Dear colleague,

Purity enters the spin diffusion length of your platinum series through the mean free path alone if every collision costs the same fraction of spin. The product of resistivity and spin diffusion length is then one number for the whole series. The problem below works this out for model platinum films: the band and scattering parameters are assumed, so the results belong to the model.

## Problem

Three films have resistivities $\rho$ of 150, 300 and 450 Ω nm (10 Ω nm = 1 µΩ cm). They share these assumed parameters:

- total density of states at the Fermi level, both spins counted: $N$ = 100 eV⁻¹ nm⁻³;
- Fermi speed: $v_F$ = 4 × 10⁵ m/s;
- spin-loss probability per collision: $\epsilon$ = 0.05.

The convention for $\epsilon$ is that a collision randomises the spin with probability $\epsilon$ and otherwise preserves it. If you prefer a flip probability $p$, a collision retains the fraction $1-2p$ of the mean spin, so $\epsilon=2p$.

Treat each film as a bulk conductor with a spherical Fermi surface and elastic collisions that randomise the direction of motion. The films differ only in the mean free path $\ell$.

1. Find $\ell$ and the spin diffusion length $L_s$ of each film, to leading order in $\epsilon$.
2. Find $\rho L_s$, and the correction due to finite $\epsilon$.
3. A fourth film has the made-up readings $\rho$ = 300 Ω nm and $L_s$ = 3 nm. With the same $N$ and $v_F$, what is its $\epsilon$?

## Solution

**Resistivity and mean free path.** Let $u$ be the cosine of the angle between the velocity and the $x$ axis, and $\tau=\ell/v_F$ the time between collisions. In the steady state the direction-resolved electron density $g(x,u)$, with angular mean $\bar g(x)$, obeys

$$v_F u\,\frac{\partial g}{\partial x}=-\frac{g-\bar g}{\tau}.$$

For a constant gradient $\bar g'$ the solution is $g=\bar g-\ell u\,\bar g'$. The particle flux is the angular mean of $v_F u g$. Since the mean of $u^2$ is $1/3$, the flux is $-D\bar g'$ with

$$D=\frac{v_F\ell}{3}.$$

To connect $D$ with the conductivity $\sigma$, consider equilibrium in an electrostatic potential $\phi$. Let $q>0$ be the elementary charge, so that an electron carries $-q$. A constant electrochemical potential requires the density gradient $Nq\,\phi'$. The resulting diffusion current, $+q^2ND\,\phi'$, must cancel the drift current $-\sigma\phi'$. Hence $\sigma=q^2ND$, and

$$\rho\,\ell=\frac{3}{q^2Nv_F}.$$

The units agree: $q^2Nv_F$ has units C² J⁻¹ m⁻³ · m s⁻¹ = Ω⁻¹ m⁻², so $\rho\ell$ is in Ω m². For the assumed parameters,

$\rho\ell$ = 468 Ω nm².

**Spin decay.** Let $s(x,u)$ be the direction-resolved density of up spins minus down spins, with angular mean $\bar s(x)$. A collision returns only the fraction $1-\epsilon$ of the incoming spin, spread evenly over directions:

$$v_F u\,\frac{\partial s}{\partial x}=-\frac{s-(1-\epsilon)\bar s}{\tau}.$$

Define $L_s$ by the decay $s=f(u)\,e^{-x/L_s}$, and set $\kappa=\ell/L_s$. Substitution gives

$$f(u)=\frac{(1-\epsilon)\bar f}{1-\kappa u}.$$

The angular mean of this equation must reproduce $\bar f$, so

$$1=\frac{1-\epsilon}{2}\int_{-1}^{1}\frac{du}{1-\kappa u}=(1-\epsilon)\,\frac{\operatorname{artanh}\kappa}{\kappa}.$$

The ratio $\operatorname{artanh}\kappa/\kappa=1+\kappa^2/3+\kappa^4/5+\dots$ rises from 1 without bound as $\kappa$ goes from 0 to 1. There is therefore one root $\kappa$ for each $\epsilon$ between 0 and 1, and it contains no mean free path.

For $\epsilon\ll1$ the leading terms give $\kappa^2=3\epsilon$. Thus

$$L_s=\frac{\ell}{\sqrt{3\epsilon}},\qquad \rho L_s=\frac{\sqrt{3/\epsilon}}{q^2Nv_F}.$$

The diffusion picture gives the same length. For a uniform spin density the collision term averages to $-\epsilon\bar s/\tau$, so the spin lifetime is $\tau_s=\tau/\epsilon$, and $\sqrt{D\tau_s}=\ell/\sqrt{3\epsilon}$.

**Part 1.** For the first film,

$\ell$ = (468 Ω nm²)/(150 Ω nm) = 3.12 nm,

and division by $\sqrt{3\epsilon}$ = 0.387 gives $L_s$ = 8.06 nm. The other films follow in the same way. The last column uses the root of the full condition, $\kappa$ = 0.379, in $L_s=\ell/\kappa$.

| $\rho$ (Ω nm) | $\ell$ (nm) | $L_s$, leading order (nm) | $L_s$, full condition (nm) |
|---:|---:|---:|---:|
| 150 | 3.12 | 8.06 | 8.22 |
| 300 | 1.56 | 4.03 | 4.11 |
| 450 | 1.04 | 2.69 | 2.74 |

**Part 2.** To leading order, all three films have

$\rho L_s$ = 1210 Ω nm².

For the correction, insert $\kappa^2=3\epsilon+c\,\epsilon^2$ into the condition written as

$$\frac{\kappa^2}{3}+\frac{\kappa^4}{5}+\dots=\epsilon+\epsilon^2+\dots$$

The second-order terms require $c/3+9/5=1$, so $c=-12/5$. Therefore

$$L_s=\frac{\ell}{\sqrt{3\epsilon}}\left(1+\frac{2\epsilon}{5}+\dots\right).$$

The full condition raises $L_s$ by 2.1 % here, by the same factor in every film. The product becomes 1230 Ω nm². Finite $\epsilon$ changes its value but leaves it independent of purity.

The reason is visible in the collision count. In each film the mean number of collisions up to and including the one that randomises the spin is $1/\epsilon$ = 20. Added scatterers shorten the steps of the walk but leave their mean number unchanged, so $L_s$ shrinks in proportion to $\ell$, and $\rho$ grows as $1/\ell$.

**Part 3.** The readings give the product

$\rho L_s$ = (300 Ω nm)(3 nm) = 900 Ω nm²,

which is below the value for the series. The ratio of lengths follows without a separate measurement of $\ell$:

$$\kappa=\frac{\rho\ell}{\rho L_s},$$

which equals 0.520. The full condition can be solved directly for the loss probability:

$$\epsilon=1-\frac{\kappa}{\operatorname{artanh}\kappa}.$$

The result is $\epsilon$ = 0.0978, while the leading-order form $\epsilon=\kappa^2/3$ gives 0.0902. Either way the fourth film loses more spin per collision than the other three. In this model a higher concentration of the same scatterers cannot account for its readings, because that would move $\rho$ and $L_s$ along the curve of constant product. With $N$ and $v_F$ held fixed, the scatterers themselves must differ in $\epsilon$.

For your plot, put $L_s$ against $1/\rho$. Films that share $N$, $v_F$ and $\epsilon$ lie on a straight line through the origin, with slope $\rho L_s$.

Does the fourth film fall on the line of the other three? The plot shows $L_s$ from the full condition against $1/\rho$, with $N$ = 100 eV⁻¹ nm⁻³ and $v_F$ = 4 × 10⁵ m/s held fixed, for $\epsilon$ = 0.05 (the series) and $\epsilon$ = 0.0978 (the fourth film). The fourth point lies below the line of the series, on a line of smaller slope that also passes through the origin.

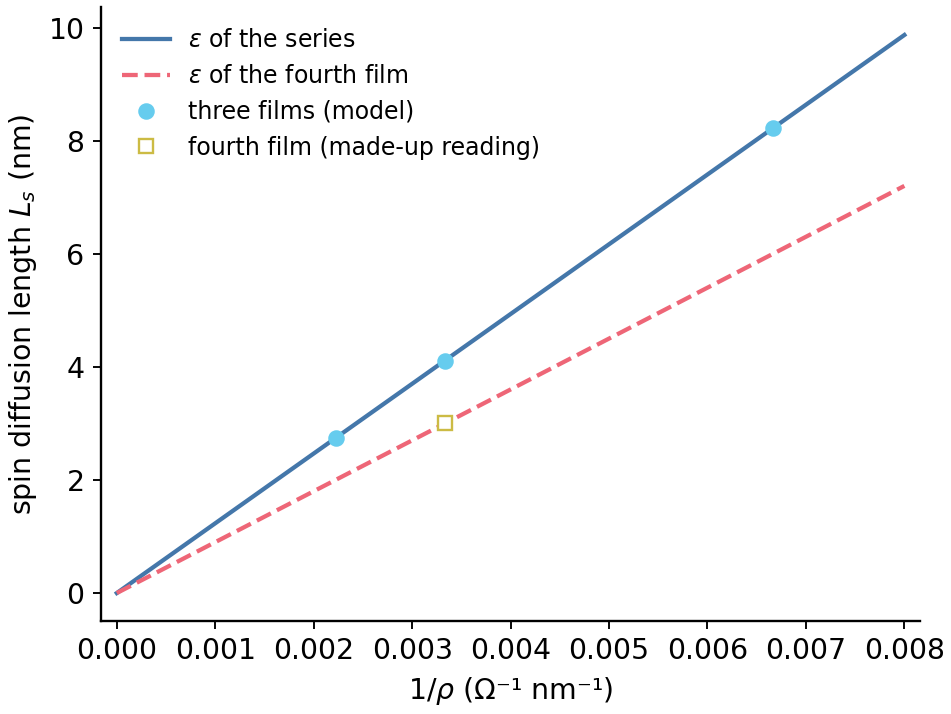

Yours,
a colleague from theory